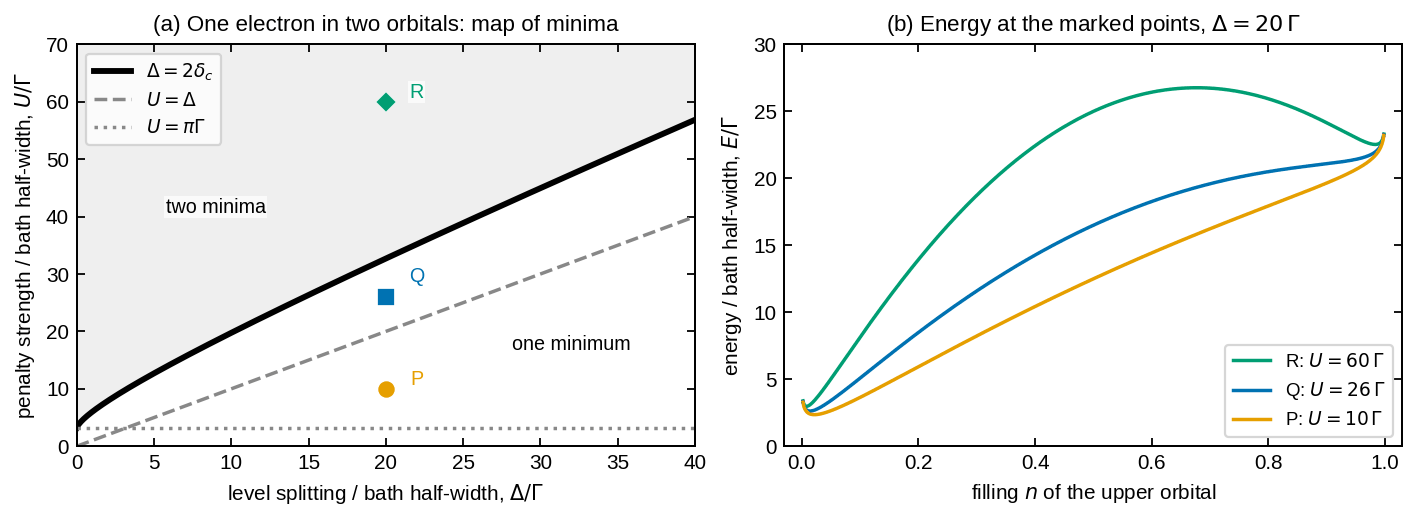

The model places one electron in two orbitals separated by an energy $\Delta$. A fraction $n$ of it sits in the upper orbital. A penalty $Un(1-n)$, as used in DFT+U calculations, disfavours sharing. Coupling to the surroundings (the "bath") broadens each level by a half-width $\Gamma$ and favours sharing.

**1. Which curve in panel (b) can hold the electron in the upper orbital?**

The one with a valley near $n=1$. To leave it, the electron must first climb about $4\Gamma$ to the hilltop on the left. This holds while the orbitals keep their orientation; if they could rotate into each other, the energy would fall without a barrier.

**2. Point Q has $U>\Delta$. Why does its curve have no second valley?**

Without the bath, the slope is $\Delta+U(1-2n)$. At $n=1$ this gives $20\Gamma-26\Gamma=-6\Gamma$, so the energy would fall towards the right-hand end. The bath adds a steep rise there, which outweighs the fall. The blue curve flattens but never turns down.

**3. Let $\Delta=1$ eV and $\Gamma=0.05$ eV. What $U$ creates a second valley? Does doubling $\Gamma$ double the answer?**

Only ratios to $\Gamma$ matter. At $\Delta/\Gamma=20$ the black line stands near 33, so $U$ must exceed about $33\times0.05\approx1.65$ eV. With $\Gamma=0.1$ eV, read the line at 10 instead: the height is about 20, giving $U\approx2.0$ eV. The threshold rises by only about a fifth. It would double if $\Delta$ doubled too.

**4. A new case has $\Delta=2$ eV, $U=3$ eV and $\Gamma=0.1$ eV. Can weaker coupling alone create a second valley?**

Mark the case at $(20, 30)$ in panel (a). Halving $\Gamma$ doubles both coordinates, to $(40, 60)$. Compare each point with the black line: the case has crossed it, so the answer is yes. Changing $\Gamma$ alone always moves a case along a straight line through the origin, here with slope $U/\Delta=1.5$.